\textbf{Question: Can two resistivities give the specularities of both faces of a film?}

I have two model Au films on MgO, each $d=40$ nm thick. Film 1 is capped with MgO, and I assume that both its faces reflect electrons specularly with the same probability $q$. Film 2 has the same lower face but a bare, rough upper face of specularity $p$. The resistivities, made for this exercise and rounded as data are, read $\rho_1=24.6\ \Omega\,\mathrm{nm}$ and $\rho_2=27.1\ \Omega\,\mathrm{nm}$, with independent standard errors $s=0.1\ \Omega\,\mathrm{nm}$. With an assumed bulk resistivity $\rho_0=22\ \Omega\,\mathrm{nm}$ and an assumed mean free path $\lambda=40$ nm, how do I find $p$ and $q$, and their errors?

\textbf{Answer}

Take a degenerate electron gas with a spherical Fermi surface, one relaxation time, angle-independent specularities, no grain boundaries and a weak in-plane field.

\emph{Forward problem.} Let $z$ be the height above the substrate, $\theta$ the angle between velocity and film normal, $t=1/|\cos\theta|$, $k=d/\lambda$ and $E=e^{-kt}$. Let $g_\pm$ be the departure from equilibrium of rising and falling electrons, divided by its bulk value. The Boltzmann equation, $\pm(\lambda/t)\,\partial_z g_\pm=1-g_\pm$, gives
\begin{equation}
g_+=1-Ae^{-zt/\lambda},\qquad g_-=1-Be^{-(d-z)t/\lambda}.
\end{equation}
Diffusely scattered electrons leave in equilibrium, so $g_+(0)=q\,g_-(0)$ and $g_-(d)=p\,g_+(d)$. Hence
\begin{equation}
A=\frac{1-q+q(1-p)E}{1-pqE^2},
\end{equation}
and $B$ follows by exchanging $p$ and $q$. Each exponential averages over the thickness to $(1-E)/(kt)$, and each branch carries current with weight $\frac34(t^{-2}-t^{-4})\,dt$. Summing gives the Lucas formula for $F=\sigma/\sigma_0=\rho_0/\rho$:
\begin{equation}
F(p,q)=1-\frac{3}{4k}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)(1-E)\,
\frac{2-p-q+(p+q-2pq)E}{1-pqE^2}\,dt.
\end{equation}

\emph{Inversion.} Since $F$ is symmetric in $p$ and $q$, film 2 alone cannot tell which face is rougher. Differentiating,
\begin{equation}
\partial_pF=\frac{3}{4k}\int_1^\infty\left(\frac1{t^3}-\frac1{t^5}\right)
\left[\frac{(1-E)(1+qE)}{1-pqE^2}\right]^2dt>0,
\end{equation}
and $\partial_qF$ follows by exchange. Each of the equations
\begin{equation}
F(q,q)=F_1\equiv\frac{\rho_0}{\rho_1}=0.8943,\qquad
F(p,q)=F_2\equiv\frac{\rho_0}{\rho_2}=0.8118,
\end{equation}
solved in this order, therefore has at most one root in $[0,1]$. Numerically, the first gives $q=0.701$ and the second then gives $p=0.203$.

\emph{Errors.} At the solution, define the slopes $a=dF(q,q)/dq=0.335$, $b=\partial_pF(p,q)=0.164$ and $c=\partial_qF(p,q)=0.144$. To first order, at fixed $k$,
\begin{equation}\label{eq:linear}
a\,\delta q=F_1\left(\frac{\delta\rho_0}{\rho_0}-\frac{\delta\rho_1}{\rho_1}\right),\qquad
b\,\delta p+c\,\delta q=F_2\left(\frac{\delta\rho_0}{\rho_0}-\frac{\delta\rho_2}{\rho_2}\right).
\end{equation}
With $\rho_0$ fixed, the independent reading errors add in quadrature, giving the standard errors
\begin{equation}
s_q=\frac{F_1s}{a\rho_1},\qquad
s_p=\frac1b\sqrt{\left(\frac{F_2s}{\rho_2}\right)^2+c^2s_q^2}.
\end{equation}
The model's specularities are thus
\begin{equation}
q=0.701\pm0.011,\qquad p=0.203\pm0.021.
\end{equation}
The error of $p$ is larger because $p$ acts on one face, so that $b<a$, and because it inherits the error of $q$. An overestimate of $q$ is compensated by a lower $p$: the covariance is $-(c/b)s_q^2$, and the correlation coefficient is $-cs_q/(bs_p)=-0.46$.

\emph{Dependence on the assumptions.} By Eq.~\eqref{eq:linear}, raising $\rho_0$ by 1\% raises $q$ by $0.027$ and $p$ by $0.026$. Repeating the inversion with the original $\rho_0$ and an assumed $\lambda=44$ nm gives $q=0.727$ and $p=0.268$. Each of these shifts exceeds the corresponding standard error, so the quoted error bars are conditional on $\rho_0$ and $\lambda$.

Both resistivities fall steadily with specularity, so each film's curve meets its reading once, at the marked $q$ or $p$ for $\lambda=40$ nm. The curves are $\rho_0/F(q,q)$ against $q$ for film 1 and $\rho_0/F(p,q)$ against $p$ for film 2, with $q$ held at the value found from film 1, $d=40$ nm and $\rho_0=22\ \Omega\,\mathrm{nm}$. With the longer $\lambda=44$ nm both intersections move to higher specularity, and that of film 2, whose curve is flatter, moves further.

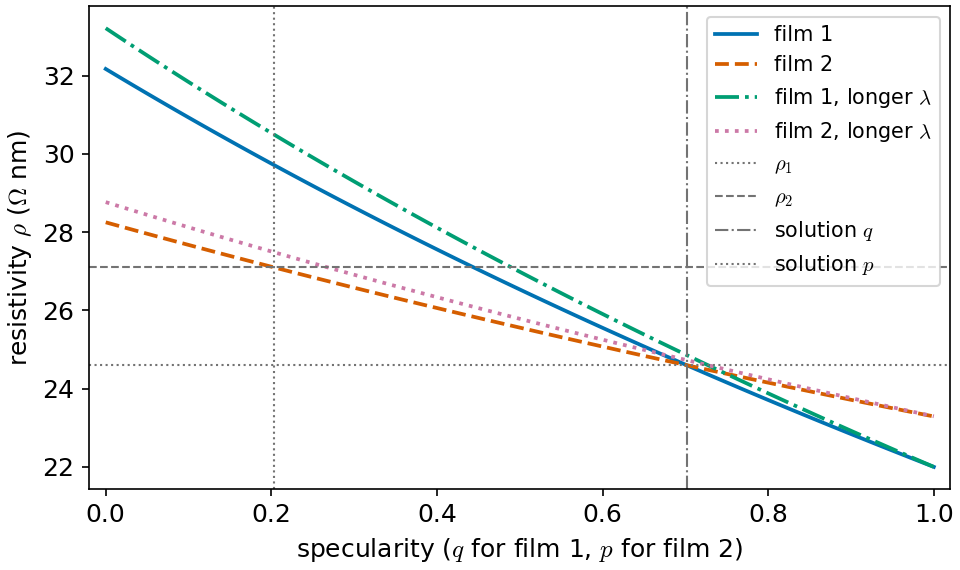

